**Margin comments on the Lorenz number of a light band scattered by a heavy one**

The claim under comment: if light carriers are scattered isotropically by a heavy band in equilibrium, the Lorenz number is L = (12 − π²)(k/e)².

**1. "Light carriers, heavy scatterers": the premises**

The gaps close once the premises are written out.

(a) The light band (s) is isotropic and carries all the charge and heat. Its density of states N (per volume, both spins) and its speed v are constant over the few kT around the chemical potential μ that matter.

(b) The heavy band (d) stays in local equilibrium, carries no current, and has a constant density of states in the same window.

(c) In each collision a light carrier 1 and a heavy carrier 2 become a light carrier 3 and a heavy carrier 4, with energy conserved. After summation over the heavy states at given energies, the collision weight depends neither on the angle between the wavevectors k₁ and k₃ nor on the energies.

(d) There is no other scattering, the lattice carries no heat, and the response is steady and linear.

Conventions: k without an index is Boltzmann's constant, the carriers have charge −e with e > 0, energies are ε = E − μ, and x = ε/kT. The Fermi function is f(x) = 1/(eˣ + 1), and f′ is its derivative with respect to x. Because kT is taken as small against the band energies, energy integrals run from −∞ to ∞. Angle brackets denote the thermal average

⟨g⟩ = ∫ g(x) [−f′(x)] dx, with −f′ = f(1 − f) = 1/[4 cosh²(x/2)].

**2. "The thermal averages are standard": one integral supplies them**

For t > 0 let G(t) = ⟨e^{itx}⟩. Integrate e^{itz}[−f′(z)] around the rectangle with corners −X, X, X + 2πi and −X + 2πi, and let X → ∞. The short sides vanish because −f′ decays as e^{−|x|}. On the upper side −f′ repeats itself and the exponential gains the factor e^{−2πt}.

The rectangle encloses one pole, at z = iπ. With z = iπ + w, −f′ = −1/w² + a regular part, so the residue is −it e^{−πt}. Therefore

G(t)(1 − e^{−2πt}) = 2πt e^{−πt}, or G(t) = πt/sinh(πt).

Since −f′ is even, G(t) = ⟨cos(xt)⟩. Its expansion, 1 − π²t²/6 + 7π⁴t⁴/360 − …, compared with 1 − ⟨x²⟩t²/2 + ⟨x⁴⟩t⁴/24 − …, gives

⟨1⟩ = 1, ⟨x²⟩ = π²/3, ⟨x⁴⟩ = 7π⁴/15.

One more integral is needed. Expanding 1/(eˢ − 1) in powers of e^{−s} and integrating term by term gives

∫₀^∞ s/(eˢ − 1) ds = Σ 1/n² = π²/6.

**3. "A relaxation time exists": why scattering-in drops out**

Write the light distribution as F = f + f(1 − f)φ, with φ small. The net loss from state 1 is a sum over collisions of

F₁f₂(1 − F₃)(1 − f₄) − F₃f₄(1 − F₁)(1 − f₂).

The heavy factors carry no φ, by premise (b). In equilibrium the two products are equal, because f/(1 − f) = e^{−x} and x₁ + x₂ = x₃ + x₄. Call their common value P. To first order, the first product changes by P[(1 − f₁)φ₁ − f₃φ₃] and the second by P[(1 − f₃)φ₃ − f₁φ₁]. The difference is

P(φ₁ − φ₃), with P = f₁f₂(1 − f₃)(1 − f₄).

An electric field or a temperature gradient drives a φ that is odd in the wavevector. At each energy x₃ the sum over directions of k₃ has a constant weight, so the φ₃ term cancels. This holds even though the collision changes the carrier's energy. What remains is proportional to φ₁, and the loss from state 1 becomes f₁(1 − f₁)φ₁/τ(x₁) with

1/τ(x₁) = C(kT)² R(x₁),

R(x₁) = [1/(1 − f₁)] ∬ f₂(1 − f₃)(1 − f₄) dx₂ dx₃, x₄ = x₁ + x₂ − x₃.

The constant C holds the collision weight and the densities of states. The factor (kT)² comes from the two free energy integrations. The same τ(x) serves the electrical and the thermal problem.

**4. "The rate is proportional to (πkT)² + ε²": the double integral**

Let y = x₁ − x₃ be the energy, in units of kT, handed to the heavy band. The heavy factor is f(x₂)[1 − f(x₂ + y)]. From f/(1 − f) = e^{−x} one finds

f(x₂)[1 − f(x₂ + y)] = [f(x₂) − f(x₂ + y)]/(1 − e^{−y}).

The integral of f(x₂) − f(x₂ + y) over x₂ is y, the shift between two equal steps. Hence the heavy band contributes y/(1 − e^{−y}).

Now write x for x₁. Since 1/(1 − f(x)) = 1 + e^{−x} and 1 − f(x − y) = f(y − x),

R(x) = ∫ y (1 + e^{−x})/[(1 − e^{−y})(1 + e^{y−x})] dy.

Put the following sum over a common denominator to see that the fraction splits:

(1 + e^{−x})/[(1 − e^{−y})(1 + e^{y−x})] = n(y) + f(y − x), n(y) = 1/(e^y − 1).

Let θ(−y) be 1 for y < 0 and 0 for y > 0. Add and subtract it:

R(x) = ∫ y[n(y) + θ(−y)] dy + ∫ y[f(y − x) − θ(−y)] dy.

In the first integral, n(y) + 1 = −n(−y) for y < 0, so both half-lines contribute π²/6, together π²/3.

In the second, integrate by parts. The boundary terms vanish, and the step at y = 0 contributes nothing because it is multiplied by y². This leaves

½ ∫ y²[−f′(y − x)] dy = ½⟨(x + z)²⟩ = ½(x² + π²/3),

where the average is over z and ⟨z⟩ = 0. Adding the parts,

R(x) = π²/3 + π²/6 + x²/2 = (π² + x²)/2.

With B = C/2 the rate is

1/τ = B[(πkT)² + ε²] = B(kT)²(π² + x²).

**5. "κ is measured at zero current": where the correction goes**

Let 𝓔 be the electric field plus ∇μ/e. The steady linearised Boltzmann equation gives the deviation

δF = −τ(−∂f/∂ε) **v**·[e𝓔 + (ε/T)∇T].

It is odd in the wavevector, as comment 3 required. In an isotropic band the average of vᵢvⱼ over directions is v²/3 for i = j and zero otherwise. Define

Kₙ = (Nv²/3) ∫ εⁿ τ(ε)(−∂f/∂ε) dε.

Summing −e**v**δF for the charge current **j**, and ε**v**δF for the heat current **q**,

**j** = e²K₀𝓔 + (e/T)K₁∇T,

**q** = −eK₁𝓔 − (1/T)K₂∇T.

Both τ and −∂f/∂ε are even in ε, so K₁ = 0. Zero current then means 𝓔 = 0, and no thermoelectric correction is left:

σ = e²K₀, κ = K₂/T.

The Lorenz number L = κ/(σT) is therefore

L = (k/e)² ⟨x²/(π² + x²)⟩ / ⟨1/(π² + x²)⟩.

The constants B, N and v have cancelled.

**6. "The integral is elementary": how the 12 appears**

Call the denominator J = ⟨1/(π² + x²)⟩. Use

1/(π² + x²) = (1/π) ∫₀^∞ e^{−πt} cos(xt) dt.

The double integral converges absolutely, so the thermal average may be taken first. Comment 2 supplies ⟨cos(xt)⟩ = πt/sinh(πt). With u = πt,

J = (1/π²) ∫₀^∞ u e^{−u}/sinh(u) du = (1/π²) ∫₀^∞ 2u/(e^{2u} − 1) du.

Setting s = 2u turns the last integral into half of ∫₀^∞ s/(eˢ − 1) ds, which is π²/12. Hence

J = 1/12.

The numerator needs no new integral, because x²/(π² + x²) = 1 − π²/(π² + x²):

⟨x²/(π² + x²)⟩ = 1 − π²J = 1 − π²/12.

Dividing by J,

**L = (12 − π²)(k/e)² = 1.58 × 10⁻⁸ V²/K².**

**7. "Smaller than the Sommerfeld value": by how much, and why**

If τ does not depend on energy, it cancels from K₂/K₀ and the Lorenz number is L₀ = (k/e)²⟨x²⟩ = (π²/3)(k/e)². The ratio is

L/L₀ = 36/π² − 3 = 0.648.

The sign of the reduction follows without the integral. As |x| grows, x² rises while 1/(π² + x²) falls, so the two are negatively correlated under the weight −f′. Thus ⟨x²/(π² + x²)⟩ < ⟨x²⟩⟨1/(π² + x²)⟩, which is L < L₀. Carriers far from μ bring the most heat and are scattered the most.

Which carriers account for the reduction? The plot shows the contribution to L/(k/e)² per unit x, for τ independent of energy and for the rate of comment 4; both curves are even in x, so only the positive side is drawn, and the full area under each is half of its L/(k/e)². The energy-dependent rate raises the contribution slightly below x = 1.46 and lowers it above, where the loss outweighs the gain.

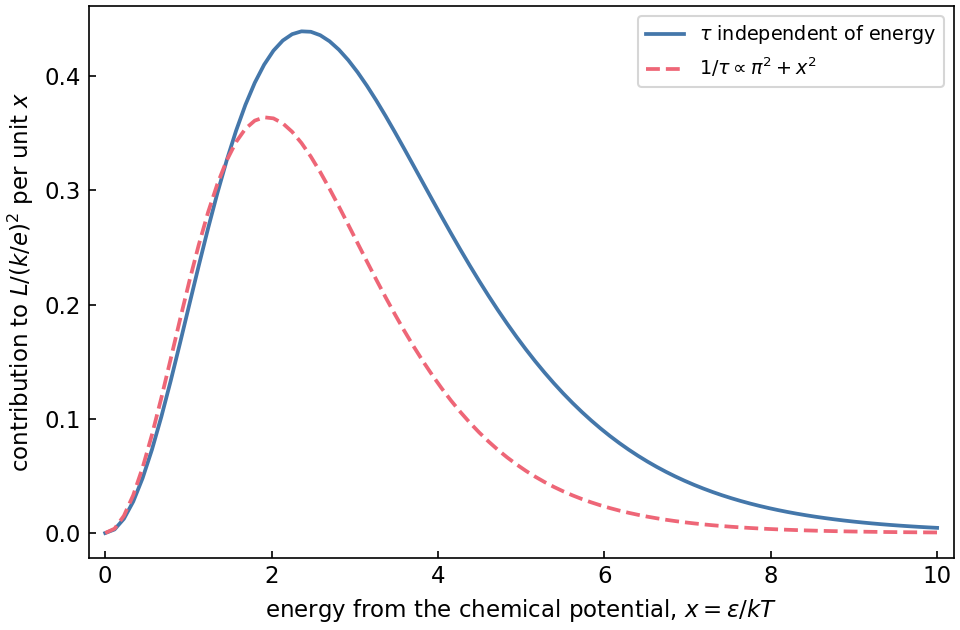

**8. "Both resistivities go as T²": which thermal quantity is meant**

From comments 5 and 6, K₀ = (Nv²/3)/[12B(kT)²], so the electrical resistivity is

ρ = 1/σ = 36B(kT)²/(e²Nv²).

This is proportional to T². Let W = 1/κ be the thermal resistivity. From κ = LT/ρ,

WT = ρ/L.

Since L does not depend on T, it is the product WT that goes as T². W itself goes as T, and κ as 1/T.

**9. "The variational method gives 5/9": a different number for the same model**

Put r(x) = π² + x². Let h = 1 for charge transport and h = x for heat transport. Up to common factors, the two conductivities are ⟨h²/r⟩. For any real trial function u(x) for which the averages exist and ⟨ru²⟩ > 0, the Cauchy–Schwarz inequality gives

⟨h²/r⟩ ≥ ⟨hu⟩²/⟨ru²⟩,

with equality for u proportional to h/r. The lowest estimate takes u = h, which amounts to a relaxation time independent of energy.

For charge: 1/⟨π² + x²⟩ = 1/(π² + π²/3) = 3/(4π²).

For heat: ⟨x²⟩²/⟨π²x² + x⁴⟩ = (π⁴/9)/(π⁴/3 + 7π⁴/15) = 5/36.

Their quotient is 5π²/27, so the estimate is L = (5/9)L₀.

Both conductivities come out too low, but unequally. The trial function yields a fraction 9/π² = 0.912 of the electrical conductivity and a fraction 5/[3(12 − π²)] = 0.782 of the thermal one. The larger loss in the numerator pulls the quotient below the value of comment 6. Two lower bounds do not by themselves bound a quotient, so 5/9 had to be compared with the full solution.

**10. "Put in numbers": a metal bar with s–d scattering below 20 K**

For the setting of s–d scattering in palladium, take a model metal that meets premises (a) to (d). Its resistivity is ρ = AT² with an assumed coefficient A = 3 × 10⁻¹³ Ω m/K². The results below are the model's, not measured properties of palladium.

A bar of this metal has length ℓ = 10 mm and cross-section S = 1 mm². Its ends are held at 10 K and 12 K, its sides are insulated, and no electric current flows.

At the cold end the resistivity is ρ = 3.00 × 10⁻¹¹ Ω m, and the thermal conductivity is

κ = LT/ρ = L/(AT) = 5270 W/(m K).

Because κ varies as 1/T, the heat flow Q must be integrated along the bar. In the steady state Q is the same at every cross-section, so

Qℓ = S ∫ κ dT = (SL/A) ln(T_hot/T_cold),

with the integral taken from the cold to the hot temperature. This gives Q = 0.961 W. Putting L₀ in place of L, at the same resistivity, would give 1.48 W.